# Chamber-limited penetration of a planar coil field

**Question.** A planar coil drives a plasma through a window at $z=0$. The plasma fills the half-infinite cylinder $0\le r<R$, $z>0$, whose side wall is a perfect conductor. The electrons are cold and collisionless with uniform density $n$, and the ions are immobile. The coil field is axisymmetric and azimuthal, with angular frequency $\omega$.

1. Derive the axial decay rate of the lowest azimuthal electric mode from the field equations. (10 marks)
2. Derive it again from an action principle. (10 marks)
3. State what each route assumes. (4 marks)
4. Evaluate the depth for a 200 mm wafer chamber. (6 marks)

**Conventions.** SI units are used. The electron has charge $-e$ and mass $m$, and $\omega_p^2=ne^2/(\varepsilon_0 m)$. The number $j$ is the first positive zero of the Bessel function $J_1$, so $j=$ 3.832. The depth $\delta$ is the axial distance over which the field amplitude falls by a factor $\mathrm e$ (the base of natural logarithms). Two abbreviations serve both routes:

$$k=\frac{j}{R},\qquad q=\frac{\omega_p^2-\omega^2}{c^2}.$$

**Result to be derived.** For $k^2+q>0$,

$$E_\theta\propto J_1(kr)\,e^{-\kappa z},\qquad \kappa=\sqrt{\frac{j^2}{R^2}+\frac{\omega_p^2-\omega^2}{c^2}},\qquad \delta=\frac1\kappa .$$

When $\omega_p\gg\omega$ this becomes $\kappa\simeq\sqrt{(\omega_p/c)^2+(j/R)^2}$. For $\omega_p\ge\omega$ the depth obeys $\delta\le R/j$. As the density vanishes, the depth tends to $R/j$ in the quasi-static limit $\omega R/c\to0$.

## 1. First derivation: field equations and separation

**Electron response.** Let every field be the real part of a complex amplitude times $e^{-i\omega t}$. The linear momentum equation of a cold, collisionless electron fluid is $-i\omega m\mathbf v=-e\mathbf E$. Hence

$$\mathbf v=-\frac{ie}{m\omega}\mathbf E,\qquad \mathbf J=-ne\mathbf v=\frac{i\varepsilon_0\omega_p^2}{\omega}\mathbf E .$$

**Elimination of the magnetic field.** Faraday's law reads $\nabla\times\mathbf E=i\omega\mathbf B$. The Ampère–Maxwell law, with the current above, reads

$$\nabla\times\mathbf B=\mu_0\mathbf J-\frac{i\omega}{c^2}\mathbf E=\frac{i}{\omega c^2}\left(\omega_p^2-\omega^2\right)\mathbf E .$$

The curl of Faraday's law therefore gives

$$\nabla\times(\nabla\times\mathbf E)=i\omega\,\nabla\times\mathbf B=-q\,\mathbf E .$$

**Reduction to one component.** Put $\mathbf E=E(r,z)\,\hat{\boldsymbol\theta}$. This field has zero divergence, so it creates no space charge in the uniform plasma. Its curl has the components

$$(\nabla\times\mathbf E)_r=-\frac{\partial E}{\partial z},\qquad(\nabla\times\mathbf E)_z=\frac1r\frac{\partial(rE)}{\partial r}.$$

A second curl has the azimuthal component $\partial_z(\nabla\times\mathbf E)_r-\partial_r(\nabla\times\mathbf E)_z$. The field equation becomes

$$\frac{\partial}{\partial r}\left[\frac1r\frac{\partial(rE)}{\partial r}\right]+\frac{\partial^2E}{\partial z^2}=qE .$$

The field is regular on the axis, which requires $E(0,z)=0$. The tangential electric field vanishes on the conductor, so $E(R,z)=0$.

**Separation.** Insert $E=f(r)g(z)$ and divide by $fg$. The radial part and the axial part must each be constant:

$$\left[\frac{(rf)'}{r}\right]'=-s f,\qquad g''=(s+q)\,g .$$

To find the sign of $s$, multiply the radial equation by $rf^*$ and integrate by parts from $0$ to $R$. The end terms vanish because $f(0)=f(R)=0$, and

$$s\int_0^R r|f|^2\,dr=\int_0^R\frac{|(rf)'|^2}{r}\,dr .$$

The right side is positive for every nonzero $f$, because $(rf)'=0$ together with $f(R)=0$ would give $f=0$. Thus $s$ is real and positive, and it can be written $s=k_\nu^2$ with $k_\nu>0$.

**Radial modes.** The radial equation, written out, is Bessel's equation of order one:

$$f''+\frac{f'}{r}+\left(k_\nu^2-\frac1{r^2}\right)f=0 .$$

Regularity on the axis excludes the second solution $Y_1$, which leaves $f=J_1(k_\nu r)$. The wall condition $J_1(k_\nu R)=0$ fixes $k_\nu=j_\nu/R$, where $j_\nu$ is the $\nu$-th positive zero. The lowest mode has $\nu=1$, $j_1=j$ and $k_1=k$.

**Axial factor.** With $\kappa_\nu^2=k_\nu^2+q$, the axial equation has the solutions $e^{\pm\kappa_\nu z}$. For $\kappa_\nu^2>0$ one of them grows without bound as $z\to\infty$ and is excluded. The lowest mode is therefore

$$E(r,z)=E_0J_1(kr)\,e^{-\kappa z},\qquad \kappa^2=k^2+q=\frac{j^2}{R^2}+\frac{\omega_p^2-\omega^2}{c^2}.$$

This is the stated decay rate.

**A general coil field.** The radial problem is of Sturm–Liouville type, so its modes are orthogonal with weight $r$ and complete for square-integrable profiles. A window field $E(r,0)$ continues into the plasma as

$$E(r,z)=\sum_{\nu\ge1}c_\nu J_1(k_\nu r)e^{-\kappa_\nu z},\qquad c_\nu=\frac{2}{R^2J_0(j_\nu)^2}\int_0^R rE(r,0)J_1(k_\nu r)\,dr .$$

Since $k_\nu$ increases with $\nu$, so does $\kappa_\nu$. Relative to the lowest mode, mode $\nu$ falls as $e^{-(\kappa_\nu-\kappa)z}$. If $c_1\ne0$, the lowest mode therefore governs the field far from the window.

**The chamber limit.** For $\omega_p\ge\omega$ the quantity $q$ is non-negative, so $\kappa\ge k$ and

$$\delta\le\frac Rj .$$

Below $\omega_p=\omega$ the depth continues to rise as the density falls. At zero density it reaches

$$\delta_{\rm vac}=\frac{R}{j}\left[1-\left(\frac{\omega R}{jc}\right)^2\right]^{-1/2},$$

provided that $\omega R/c<j$. This value tends to $R/j$ as $\omega R/c\to0$. The wall therefore limits the penetration even without electrons.

**The simplified rate.** Let $\kappa_0^2=k^2+\omega_p^2/c^2$. The full rate is $\kappa=\kappa_0\sqrt{1-\rho}$ with

$$\rho=\frac{\omega^2}{c^2\kappa_0^2}=\frac{\omega^2}{\omega_p^2+c^2k^2}.$$

This ratio is smaller than $\omega^2/\omega_p^2$ and smaller than $(\omega R/jc)^2$. Hence either premise, $\omega\ll\omega_p$ or $\omega R/c\ll j$, suffices to replace $\kappa$ by $\kappa_0$.

## 2. Second derivation: action principle and completed squares

This route does not solve the field equation. It finds the field that makes the action stationary by writing the action as a fixed term plus squares.

**Action of field and electrons.** Choose a gauge with zero scalar potential, so that $\mathbf E=-\partial_t\mathbf A$, and let $\mathbf A=A(r,z,t)\hat{\boldsymbol\theta}$. Let $\xi(r,z,t)$ be the azimuthal electron displacement and $v=\partial_t\xi$. To second order in the amplitudes the Lagrangian is

$$L=\int\left[\frac{nmv^2}{2}-nevA+\frac{\varepsilon_0}{2}(\partial_tA)^2-\frac{B^2}{2\mu_0}\right]dV .$$

**Elimination of the electrons.** The displacement enters through its time derivative alone. Stationarity with respect to $\xi$ gives

$$\frac{\partial}{\partial t}(mv-eA)=0 .$$

Without steady rotation the conserved momentum is zero, and $v=eA/m$. Since the action is stationary in $\xi$ at this motion, the motion may be inserted before $A$ is varied. The two electron terms combine to

$$\frac{ne^2A^2}{2m}-\frac{ne^2A^2}{m}=-\frac{ne^2A^2}{2m}.$$

**Average over a period.** Set $A=a(r,z)\cos\omega t$ and let $b$ be the amplitude of $B$. Both $\cos^2\omega t$ and $\sin^2\omega t$ average to $1/2$, so

$$\overline L=-\frac1{4\mu_0}\int\left[b^2+\left(\frac{\mu_0ne^2}{m}-\frac{\omega^2}{c^2}\right)a^2\right]dV=-\frac1{4\mu_0}\int\left(b^2+qa^2\right)dV .$$

Here $\mu_0ne^2/m=\omega_p^2/c^2$ was used. Periodic variations proportional to $\sin\omega t$ or to another harmonic contribute nothing at first order, because their products with the field average to zero.

**The functional.** The magnetic components are $b_r=-\partial_za$ and $b_z=r^{-1}\partial_r(ra)$. Up to a constant factor, Hamilton's principle makes the following functional stationary:

$$W[a]=\int_0^\infty dz\int_0^R r\,dr\left[(\partial_za)^2+\left(\frac{\partial_r(ra)}{r}\right)^2+qa^2\right].$$

The admissible fields have finite square integrals of $a$ and its first derivatives, are regular on the axis and vanish on the wall. The window value is prescribed as $a(r,0)=a_0J_1(kr)$.

**The radial square.** Fix $z$ and let a prime denote $\partial_r$. Expansion of the axial magnetic term gives

$$\int_0^R r\left(a'+\frac ar\right)^2dr=\int_0^R\left(ra'^2+\frac{a^2}{r}\right)dr+\left[a^2\right]_0^R ,$$

and the end term is zero. Now let $u=J_1(kr)$, which is positive for $0<r<R$ and obeys $(ru')'=u/r-k^2ru$. Consider the non-negative quantity

$$D[a]=\int_0^R r\left(a'-\frac{u'}{u}a\right)^2dr .$$

Its cross term is $-\int (a^2)'\,ru'/u\,dr$. Integration by parts turns this into $\int a^2(ru'/u)'dr$. The end terms vanish for smooth profiles, since $a^2$ has a double zero at each end while $u'/u$ has a simple pole there. The result extends to the admissible profiles by continuity. With

$$\left(\frac{ru'}{u}\right)'=\frac{(ru')'}{u}-\frac{ru'^2}{u^2}=\frac1r-k^2r-\frac{ru'^2}{u^2},$$

the terms in $u'^2/u^2$ cancel, and

$$D[a]=\int_0^R\left(ra'^2+\frac{a^2}{r}-k^2ra^2\right)dr .$$

The axial magnetic term therefore equals $k^2\int ra^2dr+D[a]$. Thus $k^2$ is the least possible ratio of $\int rb_z^2\,dr$ to $\int ra^2\,dr$, and the profile $J_1(kr)$ attains it.

**The axial square.** Let $\kappa^2=k^2+q>0$ with $\kappa>0$. Since $a\to0$ as $z\to\infty$,

$$\int_0^\infty\left[(\partial_za)^2+\kappa^2a^2\right]dz=\int_0^\infty(\partial_za+\kappa a)^2dz+\kappa\,a(r,0)^2 .$$

The two identities together give

$$W[a]=\kappa\int_0^Rr\,a(r,0)^2dr+\int_0^\infty dz\int_0^Rr(\partial_za+\kappa a)^2dr+\int_0^\infty D[a]\,dz .$$

**The minimum.** The first term is fixed by the window value, and the other two are non-negative. They vanish together if and only if

$$a'=\frac{u'}{u}a\quad\text{and}\quad\partial_za=-\kappa a .$$

The first condition gives $a=C(z)J_1(kr)$, and the second gives $C(z)=a_0e^{-\kappa z}$. This field is admissible and has the prescribed window value, so it attains the minimum.

**The minimum is the physical field.** Let $a_*$ be any stationary field and let $\eta$ be an admissible change that vanishes at the window. Because $W$ is quadratic, $W[a_*+\eta]=W[a_*]+W[\eta]$. The identities above give $W[\eta]\ge\kappa^2\iint r\eta^2\,dr\,dz$, which is positive for $\eta\neq0$. Hence the stationary field is unique and is the minimiser. The electric field $-\partial_tA=\omega a\sin\omega t$ has the same spatial form:

$$E_\theta\propto J_1(kr)e^{-\kappa z},\qquad\kappa^2=\frac{j^2}{R^2}+\frac{\omega_p^2-\omega^2}{c^2}.$$

This agrees with the first derivation.

**The chamber limit in terms of energy.** At the instant when $\cos^2\omega t=1$ the electric field is zero. The energy then consists of three parts: radial magnetic, axial magnetic and electron kinetic. For the mode found above they stand in the ratio

$$\kappa^2:k^2:\frac{\omega_p^2}{c^2}.$$

The wall enforces the axial magnetic part at every density. Electron inertia adds a part proportional to density. Removing the electrons removes the latter part and leaves the former, which is why the depth stays finite.

## 3. What each route assumes

**Premises common to both.**

- The electron density is uniform, the ions are immobile, and the response is linear, cold and collisionless.
- The field is axisymmetric and azimuthal.
- The side wall is a perfect conductor, and the plasma extends to $z\to\infty$.
- The decay condition is $k^2+q>0$. It holds for every density if $\omega R/c<j$.

**Premises of the first route.** It assumes Maxwell's equations, a local linear current law and a bounded field. Separation gives the modes, and Sturm–Liouville completeness is needed for a general window field.

This route also accepts friction. With a constant collision frequency $\nu_m$, the momentum equation becomes $m(\nu_m-i\omega)\mathbf v=-e\mathbf E$. In $q$ the term $\omega_p^2$ is then replaced by $\omega_p^2\,\omega/(\omega+i\nu_m)$, so

$$\operatorname{Re}\kappa^2=k^2+\frac{\omega^2}{c^2}\left(\frac{\omega_p^2}{\omega^2+\nu_m^2}-1\right).$$

Since $(\operatorname{Re}\kappa)^2=\operatorname{Re}\kappa^2+(\operatorname{Im}\kappa)^2$, the depth $1/\operatorname{Re}\kappa$ still obeys the bound $R/j$ when $\omega_p^2\ge\omega^2+\nu_m^2$.

**Premises of the second route.** It assumes Hamilton's principle for the quadratic Lagrangian, zero steady rotation and fields with finite square integrals. Friction is absent from this Lagrangian, so the collisionless premise enters at the start. The route does not assume a separable field: the product form follows from the vanishing of the two squares.

## 4. Evaluation for the wafer chamber

The given data are $R=$ 0.15 m, $n=$ 10¹⁶ m$^{-3}$, a drive frequency of 13.56 MHz and a wafer diameter of 200 mm. The values below belong to the uniform model plasma.

| Quantity | Value |
|---|---|
| Plasma frequency $\omega_p$ | 5.64 × 10⁹ s$^{-1}$ |
| Drive frequency $\omega$ | 8.52 × 10⁷ s$^{-1}$ |
| Electron term $\omega_p/c$ | 18.8 m$^{-1}$ |
| Chamber term $j/R$ | 25.5 m$^{-1}$ |
| Decay rate $\kappa$ | 31.7 m$^{-1}$ |
| Depth $\delta=1/\kappa$ | 3.15 cm |
| Chamber limit $R/j$ | 3.91 cm |
| Length $c/\omega_p$ | 5.31 cm |

The chamber term exceeds the electron term. The length $c/\omega_p$, which would be the depth for $R\to\infty$ and $\omega\ll\omega_p$, therefore lies above the chamber limit and overstates the penetration.

**Check of the simplification.** The parameter $\omega R/c$ is 0.0426, and the dropped fraction of $\kappa_0^2$ is $\rho=$ 8.02 × 10⁻⁵. At zero density the depth exceeds $R/j$ by the relative amount 6.19 × 10⁻⁵.

**Density at which the two terms are equal.** Setting $\omega_p/c=j/R$ gives

$$n_*=\frac{mj^2}{\mu_0e^2R^2}.$$

Its value is 1.84 × 10¹⁶ m$^{-3}$. The given density lies below it, on the side where the chamber term is the larger.

The depth $\delta$ levels off at the chamber limit $R/j$ towards low density, while the length $c/\omega_p$ keeps rising. Both are plotted against the electron density for $R=$ 0.15 m and a drive frequency of 13.56 MHz. The line $R/j$ and the curve $c/\omega_p$ cross at $n_*$, and well above this density $\delta$ approaches $c/\omega_p$.

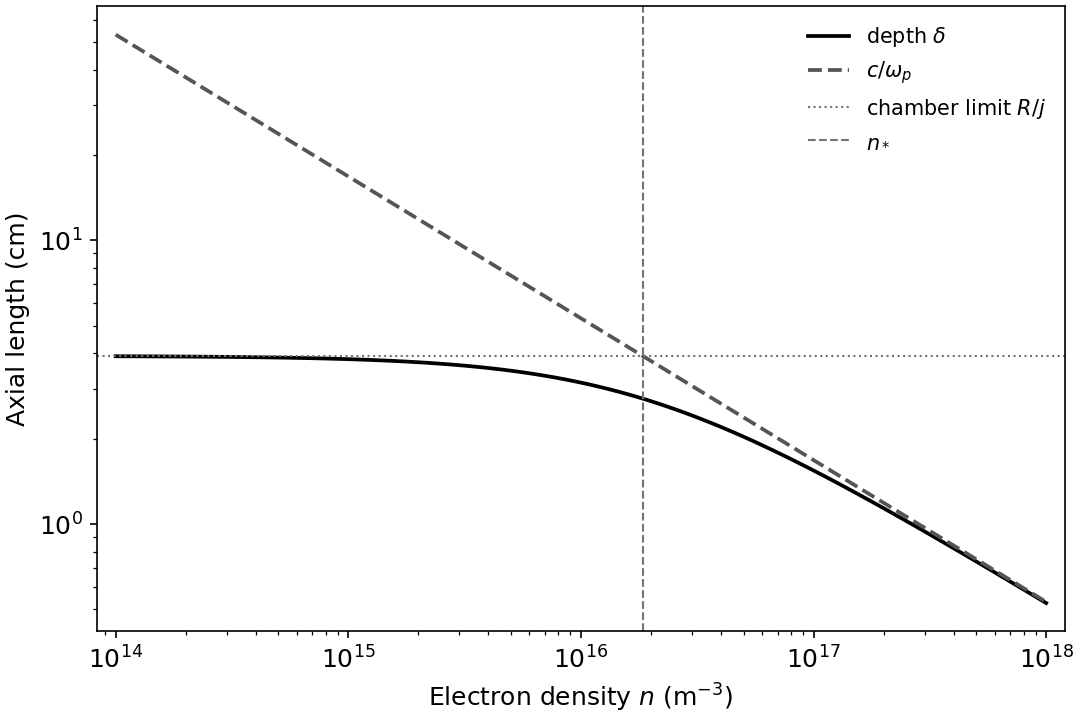

**Field at a given plane.** At $z=$ 0.10 m the lowest mode has fallen to the fraction $e^{-\kappa z}=$ 0.0419 of its window value. The estimate $e^{-\omega_pz/c}$ would give 0.152.

**Radial position of the maximum.** The maximum of $J_1(kr)$ lies at $r=$ 7.21 cm, which is inside the wafer radius.

**Effect of a conducting stage.** If a conducting plane closes the cylinder at $z=\ell$, the axial equation with $g(\ell)=0$ gives

$$\frac{g(z)}{g(0)}=\frac{\sinh\kappa(\ell-z)}{\sinh\kappa\ell}=e^{-\kappa z}\,\frac{1-e^{-2\kappa(\ell-z)}}{1-e^{-2\kappa\ell}}\le e^{-\kappa z}.$$

The stage thus lowers the field at every plane $0<z\le\ell$ for a fixed window value. For $\omega_p\ge\omega$ the field at such a plane stays below $e^{-jz/R}$ times its window value.